Energy-normalised Dirac waves and the integral formula for phase shifts

1. Premises and conventions

An electron in one isotropic valley of a two-band semiconductor is described by a four-component envelope ψ with the Hamiltonian

H = v α·p + β Δ + V(r).

Here p = −iħ∇, v is the interband velocity, 2Δ is the gap, and energies W are counted from midgap. Replacing v by c and Δ by mc² turns H into the Dirac Hamiltonian, so every formula below carries over by that replacement.

The impurity potential V is real, central, bounded and piecewise continuous, and V(r) = 0 for r > b. The energy lies in the conduction band, W > Δ. The matrices are in the standard representation: β = diag(1, 1, −1, −1), and α has the Pauli matrices σ in its off-diagonal blocks.

The spinor spherical harmonics Ω_κ (magnetic index suppressed) are normalised on the unit sphere and obey

σ·L Ω_κ = −ħ(κ + 1) Ω_κ,  σ_r Ω_κ = −Ω_−κ,

with κ a nonzero integer and σ_r = σ·r/r. The orbital index of Ω_κ is ℓ = κ for κ > 0 and ℓ = −κ − 1 for κ < 0. The orbital index of Ω_−κ is called ℓ′.

2. Radial equations

Take ψ = (1/r) (P(r) Ω_κ, i Q(r) Ω_−κ) with real P and Q. The identity σ·p = −iħ σ_r [∂/∂r − σ·L/(ħr)] gives

σ·p (P/r) Ω_κ = (iħ/r)(P′ + κP/r) Ω_−κ,
σ·p (iQ/r) Ω_−κ = −(ħ/r)(Q′ − κQ/r) Ω_κ.

Inserting both in Hψ = Wψ yields

(1)  P′ = −κP/r + (W + Δ − V) Q/(ħv),
(2)  Q′ = κQ/r − (W − Δ − V) P/(ħv).

The solution regular at the origin has P(0) = Q(0) = 0. Since the angular functions are normalised and the factor 1/r² cancels the r² of the volume element, the overlap of two states with the same κ and magnetic index is ∫(P₁P₂ + Q₁Q₂) dr.

3. Waves outside the impurity

For V = 0, equation (1) gives Q = ħv(P′ + κP/r)/(W + Δ). Substituting this in (2), the terms in P′/r cancel and

P″ − κ(κ + 1)P/r² + k²P = 0,  ħ²v²k² = W² − Δ²,  k > 0.

Both definitions of ℓ give κ(κ + 1) = ℓ(ℓ + 1), so P is a combination of kr times spherical Bessel functions of order ℓ. Its asymptotic form defines the phase shift δ, with amplitude A > 0:

(3)  P → A sin θ,  Q → ηA cos θ,  θ = kr − ℓπ/2 + δ,  η = ħvk/(W + Δ).

The second form follows from the first through (1), because κP/r vanishes at large r.

The free regular solution is P₀ = A kr j_ℓ(kr), which has δ = 0. The Bessel recurrences turn P₀′ + κP₀/r into sgn(κ) A k · kr j_ℓ′(kr), where the subscript ℓ′ is the index defined above. Therefore

(4)  P₀ = A kr j_ℓ(kr),  Q₀ = sgn(κ) ηA kr j_ℓ′(kr).

4. An identity for two solutions

Let (P₁, Q₁) belong to W₁ and V₁, and (P₂, Q₂) to W₂ and V₂, with the same κ. Differentiate P₁Q₂ − Q₁P₂ and insert (1) and (2). The terms in κ/r cancel, and so do the products containing Δ. What remains is

(5)  ħv d(P₁Q₂ − Q₁P₂)/dr = [(W₁ − V₁) − (W₂ − V₂)] (P₁P₂ + Q₁Q₂).

The normalisation uses (5) with equal potentials and different energies. The phase formula uses it with equal energies and different potentials.

5. Energy normalisation

The requirement is ∫₀^∞ (P₁P₂ + Q₁Q₂) dr = δ(W₁ − W₂), where δ with an energy argument is the Dirac delta function. Set V₁ = V₂ in (5) and integrate from 0 to D > b. The lower limit contributes nothing, so

∫₀^D (P₁P₂ + Q₁Q₂) dr = ħv [P₁Q₂ − Q₁P₂] at r = D, divided by (W₁ − W₂).

With the forms (3), the bracket becomes

A₁A₂ (η₂ sin θ₁ cos θ₂ − η₁ cos θ₁ sin θ₂)
= ½A₁A₂ [(η₁ + η₂) sin(θ₁ − θ₂) − (η₁ − η₂) sin(θ₁ + θ₂)].

The limit D → ∞ is taken under an integral over W₁ with a smooth test function that vanishes outside a finite interval of the conduction band.

The term in sin(θ₁ + θ₂): its coefficient (η₁ − η₂)/(W₁ − W₂) is smooth, and the sine oscillates ever faster in W₁. The Riemann–Lebesgue lemma makes its contribution vanish.

The term in sin(θ₁ − θ₂): write it as

sin[(k₁ − k₂)D] cos(δ₁ − δ₂) + cos[(k₁ − k₂)D] sin(δ₁ − δ₂).

The regular solution depends smoothly on energy, so δ does too, and sin(δ₁ − δ₂)/(W₁ − W₂) is smooth. The second part vanishes by the same lemma. For the first part, sin[(k₁ − k₂)D]/(k₁ − k₂) → π δ(k₁ − k₂). Since dW/dk > 0, dividing by W₁ − W₂ instead gives π δ(W₁ − W₂).

The corrections to (3) at finite D: they are finite sums of inverse powers of D times sines and cosines of θ. The bracket changes sign when the labels 1 and 2 are exchanged. Hence a correction either multiplies sin(θ₁ − θ₂), and vanishes through its inverse power of D, or has a coefficient that is zero at W₁ = W₂, and vanishes by the lemma.

The overlap therefore tends to πħv ηA² δ(W₁ − W₂), and the requirement fixes

(6)  πħv ηA² = 1,  A = √[(W + Δ)/(πħ²v²k)].

The amplitude of Q is ηA = √[(W − Δ)/(πħ²v²k)].

6. Integral formula for the phase shift

Take equal energies and potentials V₁ = λ₁U, V₂ = λ₂U, where U has the properties required of V. Integrate (5) from 0 to infinity. The lower limit again gives zero, and at large r

P₁Q₂ − Q₁P₂ → ηA² sin(θ₁ − θ₂) = sin(δ₁ − δ₂)/(πħv),

where (6) was used. Thus

(7)  sin(δ₂ − δ₁) = −π(λ₂ − λ₁) ∫₀^∞ U (P₁P₂ + Q₁Q₂) dr.

For λ₁ = 0, λ₂ = 1 and U = V, the first solution is the free wave with δ₁ = 0. This gives the integral formula

(8)  sin δ = −π ∫₀^∞ V (P₀P + Q₀Q) dr.

Both waves in (8) are energy-normalised, and P, Q is the full solution in the presence of V.

7. Born phase

Divide (7) by λ₂ − λ₁ and let λ₂ → λ₁ = λ. The solutions depend continuously on λ, and δ is followed continuously from δ = 0 at λ = 0. Hence

(9)  dδ/dλ = −π ∫₀^∞ U (P² + Q²) dr.

An attractive potential, U ≤ 0, can therefore not lower δ as λ grows. At λ = 0 the waves in (9) are the free ones. The part of δ linear in the potential is the Born phase, and (4) and (6) put it in the form

(10)  δ_B = −π ∫₀^∞ V (P₀² + Q₀²) dr
   = −(k/ħ²v²) ∫₀^∞ V [(W + Δ) j_ℓ² + (W − Δ) j_ℓ′²] r² dr.

The same expression results from (8) on setting P = P₀, Q = Q₀ and sin δ = δ, which is correct to first order in V.

One limit checks the prefactor. Put Δ = m*v² and let v → ∞ at fixed m* and k. Then (W + Δ)/v² → 2m* and (W − Δ)/v² → 0, so δ_B → −(2m*k/ħ²) ∫ V j_ℓ² r² dr, the Born phase of the Schrödinger equation with mass m*.

8. Illustration: a square-well impurity in a PbSe model

The compiled lattice constant of PbSe is a = 6.124 Å (arXiv:1512.09373, temperature not stated). The other parameters are assumed: Δ = 100 meV, ħv = 0.3 eV nm, and an impurity well V = −U₀ for r < b with U₀ = 50 meV and b = 3a = 1.84 nm. The electron energy is set to W = 150 meV. The phases below are those of this model.

Outside the well k = 0.373 nm⁻¹ and η = 0.447. Equation (6) gives A² = 2.37 eV⁻¹ nm⁻¹.

Take κ = −1, so ℓ = 0 and ℓ′ = 1. Inside the well W is replaced by W + U₀, which gives

q = √[(W + U₀)² − Δ²]/(ħv) = 0.577 nm⁻¹,
η_in = ħvq/(W + U₀ + Δ) = 0.577,
P = C sin qr,  Q = η_in C [cos qr − sin(qr)/(qr)].

Outside, P = A sin(kr + δ) and Q = ηA [cos(kr + δ) − sin(kr + δ)/(kr)]. Equations (1) and (2) make P and Q continuous at b. With x = kb = 0.685 and y = qb = 1.06, equating Q/P on the two sides gives

cot(x + δ) = 1/x + (η_in/η)(cot y − 1/y) = 0.966.

While the well is deepened from zero to U₀, qb grows from x to y, which is below π. The right-hand side stays finite on the way, so x + δ stays between 0 and π. The solution on this branch is

δ = 0.118 rad,  sin δ = 0.118.

Continuity of P also gives C = A sin(x + δ)/sin y. With this interior wave, the integral in (8) becomes πU₀ ∫₀^b (P₀P + Q₀Q) dr = 0.118, in agreement with the sine from matching.

For the Born phase, the two integrals needed are

J₀ = ∫₀^x sin²t dt = x/2 − sin(2x)/4,
J₁ = ∫₀^x (cos t − sin t/t)² dt = x/2 + sin(2x)/4 − sin²x/x.

Equation (10) then reads

κ = −1:  δ_B = (U₀/ħvk)(J₀/η + ηJ₁) = 0.0980 rad,
κ = +1:  δ_B = (U₀/ħvk)(J₁/η + ηJ₀) = 0.0226 rad.

For κ = −1 the Born phase is 83.0 percent of the matched phase, and the lower component Q₀ supplies 0.64 percent of it. For κ = +1 the lower component is the one with orbital index 0, and it supplies 86 percent of the Born phase. Dropping Q₀ from (10) would thus remove the larger part of the κ = +1 phase in this model.

The matched κ = −1 phase pulls away from the straight Born line ever more steeply as the well is deepened. Both phases are plotted against U₀ at fixed W = 150 meV and b = 1.84 nm, and they share their slope at U₀ = 0, where (9) contains only free waves.

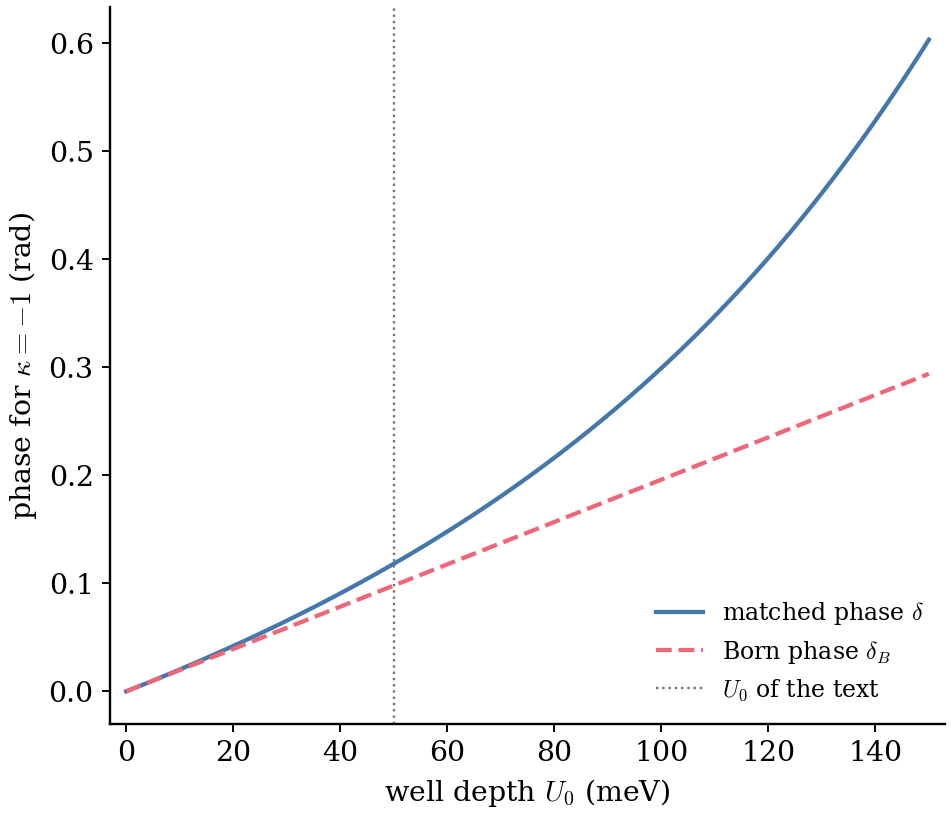

